**Student:** Two signal paths meet at one gate, and the gate has to wait for the later one. Path 1 is slow and stable, path 2 is faster but noisier. The slow path has the larger mean, so the mean of the later arrival is the slow path's mean. Why integrate anything?

**Lecturer:** Call the arrivals $X_1$ and $X_2$, and the later one $M=\max(X_1,X_2)$. Then

$$M = X_1+\max(X_2-X_1,\,0).$$

The added term is never negative. If path 2 is later with positive probability, the term has a positive mean, and $E[M]>m_1$.

**Student:** Fine, but by how much? Give me the smallest case I can do by hand.

**Lecturer:** Use one random number. Let $Z$ be a standard normal variable with density $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ and distribution function $\Phi$, and let

$$X_1=m_1+b_1Z,\qquad X_2=m_2+b_2Z,\qquad b_2>b_1 .$$

These are two straight lines in $Z$. They cross at

$$a=\frac{m_1-m_2}{t},\qquad t=b_2-b_1 .$$

Below $a$ path 1 is later, above $a$ path 2 is later. So path 1 sets the arrival with probability $\Phi(a)$.

**Student:** Then I need Gaussian integrals cut off at $a$.

**Lecturer:** Three of them, each checked by differentiating with respect to $a$:

$$\int_{-\infty}^{a}\!\varphi\,dz=\Phi(a),\qquad \int_{-\infty}^{a}\! z\varphi\,dz=-\varphi(a),\qquad \int_{-\infty}^{a}\! z^2\varphi\,dz=\Phi(a)-a\varphi(a).$$

The full integrals are 1, 0 and 1, so the parts above $a$ are $\Phi(-a)$, $\varphi(a)$ and $\Phi(-a)+a\varphi(a)$. The mean is

$$E[M]=m_1\Phi(a)-b_1\varphi(a)+m_2\Phi(-a)+b_2\varphi(a)
= m_1\Phi(a)+m_2\Phi(-a)+t\,\varphi(a).$$

**Student:** And the second moment? I expect a mess.

**Lecturer:** Square each line on its own side of the crossing. The terms with $\Phi$ are $(m_1^2+b_1^2)\Phi(a)+(m_2^2+b_2^2)\Phi(-a)$. The factor multiplying $\varphi(a)$ is

$$2(m_2b_2-m_1b_1)+a(b_2^2-b_1^2).$$

Since $a(b_2-b_1)=m_1-m_2$, the last term equals $(m_1-m_2)(b_1+b_2)$, and the factor becomes $(m_1+m_2)(b_2-b_1)$. Hence

$$E[M^2]=(m_1^2+b_1^2)\Phi(a)+(m_2^2+b_2^2)\Phi(-a)+(m_1+m_2)\,t\,\varphi(a).$$

**Student:** Numbers, please.

**Lecturer:** Take a model pair with assumed means $m_1=$ 500 ps and $m_2=$ 480 ps, and assumed standard deviations $s_1=$ 5 ps and $s_2=$ 25 ps. In the one-variable model set $b_1=s_1$ and $b_2=s_2$. Then $t=$ 20 ps and $a=$ 1. Path 1 is later with probability 0.841. The mean of $M$ is 501.67 ps, which is 1.67 ps above $m_1$. Its standard deviation, $\sqrt{E[M^2]-E[M]^2}$, is 9.17 ps, larger than $s_1$.

**Student:** But you cheated. Both paths follow the same $Z$, so their correlation is 1. A jointly Gaussian pair can also have a correlation below 1.

**Lecturer:** Then take any jointly Gaussian pair with means $m_i$, standard deviations $s_i$ and correlation $\rho$. The difference $X_1-X_2$ has variance

$$t^2=s_1^2+s_2^2-2\rho s_1s_2 ,$$

and I assume $t>0$. Define the standard normal variable

$$W=-\frac{(X_1-X_2)-(m_1-m_2)}{t}.$$

Split each arrival into a part proportional to $W$ and a remainder:

$$X_i=m_i+b_iW+R_i,\qquad b_i=\operatorname{Cov}(X_i,W),$$

$$b_1=\frac{\rho s_1s_2-s_1^2}{t},\qquad b_2=\frac{s_2^2-\rho s_1s_2}{t},\qquad b_2-b_1=t .$$

**Student:** Now you have two remainders, $R_1$ and $R_2$. That is no simpler.

**Lecturer:** Subtract the two arrivals. By the definition of $W$, $X_1-X_2=m_1-m_2-tW$. By the split, it is $m_1-m_2-tW+R_1-R_2$. So $R_1=R_2=R$, and

$$M=R+\max(m_1+b_1W,\;m_2+b_2W).$$

The remainder $R$ has mean zero and is uncorrelated with $W$. For jointly Gaussian variables this makes it independent of $W$. The second term is the model we have just solved.

**Student:** So the mean carries over because $R$ averages to zero. The second moment has to change, though.

**Lecturer:** It gains the variance of $R$,

$$r^2=s_1^2-b_1^2=s_2^2-b_2^2=\frac{s_1^2s_2^2(1-\rho^2)}{t^2}.$$

Write $r^2=r^2\Phi(a)+r^2\Phi(-a)$ and add it to the model's second moment. Each $b_i^2$ turns into $s_i^2$. With $a=(m_1-m_2)/t$, the general statement is

$$\boxed{\begin{aligned}E[M]&=m_1\Phi(a)+m_2\Phi(-a)+t\,\varphi(a),\\
E[M^2]&=(m_1^2+s_1^2)\Phi(a)+(m_2^2+s_2^2)\Phi(-a)+(m_1+m_2)\,t\,\varphi(a).\end{aligned}}$$

These are Clark's moments. At $\rho=1$ with $s_2>s_1$ they give $t=s_2-s_1$ and $r=0$, which is the one-variable model term by term. If $t=0$, the difference of the arrivals is constant, and $M$ is the arrival with the larger mean.

**Student:** Does the correlation matter for my two paths?

**Lecturer:** Keep the means and standard deviations, and compare $\rho=1$ with an assumed $\rho=$ 0.5:

| Quantity | $\rho=1$ | $\rho=$ 0.5 |
|---|---|---|
| $t$ (ps) | 20 | 22.9 |
| $a$ | 1 | 0.873 |
| $E[M]$ (ps) | 501.67 | 502.42 |
| standard deviation of $M$ (ps) | 9.17 | 9.25 |

The mean rises as the correlation falls. To see why, differentiate $E[M]$ with respect to $t$ at fixed means. Because $\varphi'(a)=-a\varphi(a)$, the contribution through $a$ is proportional to $(m_1-m_2)-at=0$. What remains is

$$\frac{\partial E[M]}{\partial t}=\varphi(a)>0 ,$$

and $t$ grows when $\rho$ decreases at fixed positive $s_1$ and $s_2$.

**Student:** Good. Now I have a mean and a standard deviation, so I put them into a Gaussian and read off the probability of missing the clock deadline.

**Lecturer:** Test that on the one-variable model, where the tail is known. With $b_1$ and $b_2$ positive, $M$ exceeds a deadline $T$ when either line does, so

$$P(M>T)=\Phi(-z_T),\qquad z_T=\min\!\left(\frac{T-m_1}{b_1},\frac{T-m_2}{b_2}\right).$$

For $T=$ 540 ps, $z_T=$ 2.40 and the probability of failure is 0.00820. A Gaussian with the same mean and standard deviation as $M$ gives 1.46 × 10⁻⁵, too small by a factor of 563.

Replacing $M$ by a Gaussian with the same mean and standard deviation is the step tested in the plot, which shows both failure probabilities against the deadline $T$, with $m_1=$ 500 ps, $m_2=$ 480 ps, $b_1=$ 5 ps and $b_2=$ 25 ps held fixed. For the earliest deadlines the Gaussian gives the larger probability, but for late ones it falls far below the exact tail, and the gap keeps widening as $T$ grows.

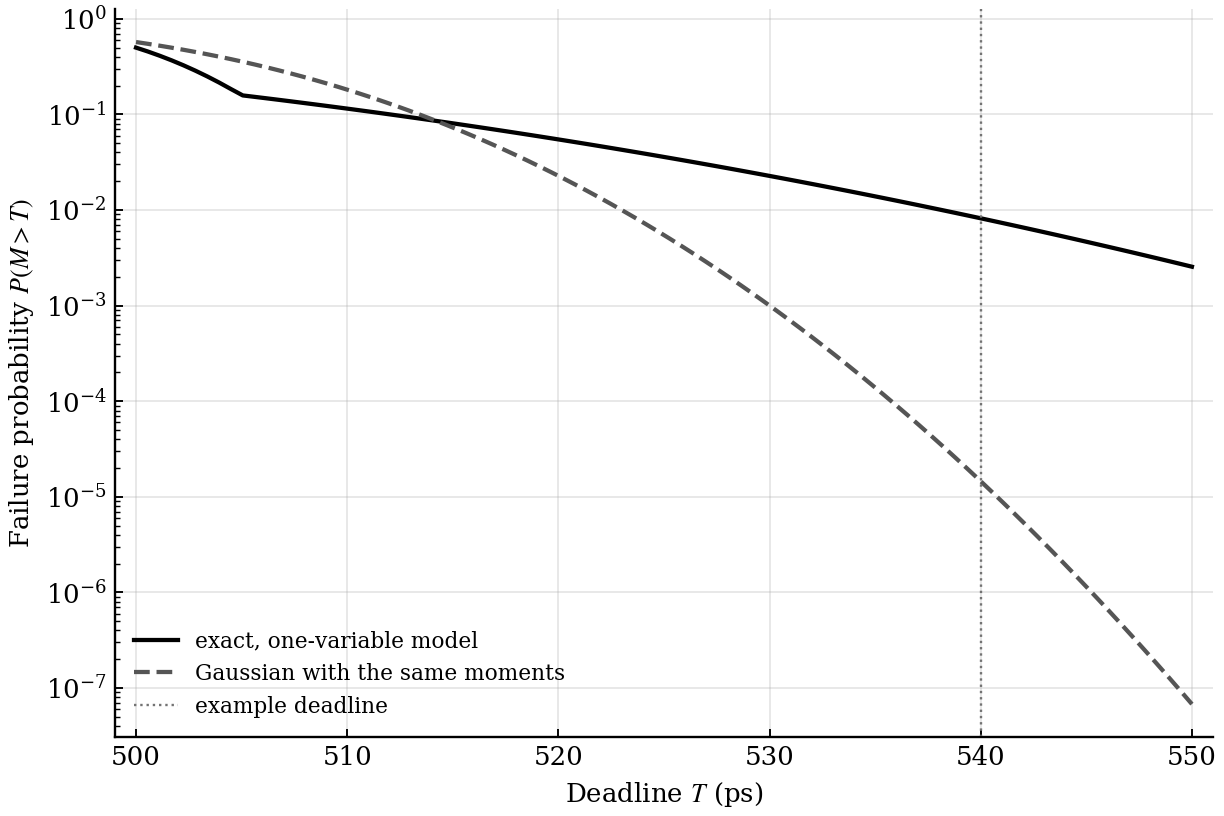

**Student:** But you said the two moments were exact!

**Lecturer:** They are, and they do not make $M$ Gaussian. At this deadline the minimum in $z_T$ comes from path 2, so the failure probability is set by the mean and spread of the faster, noisier path. The moments of $M$ mix that path with the slow one, which is later with probability 0.841. Use Clark's formulas for the mean and variance of the later arrival, and compute the rare failure from the joint distribution of the two paths.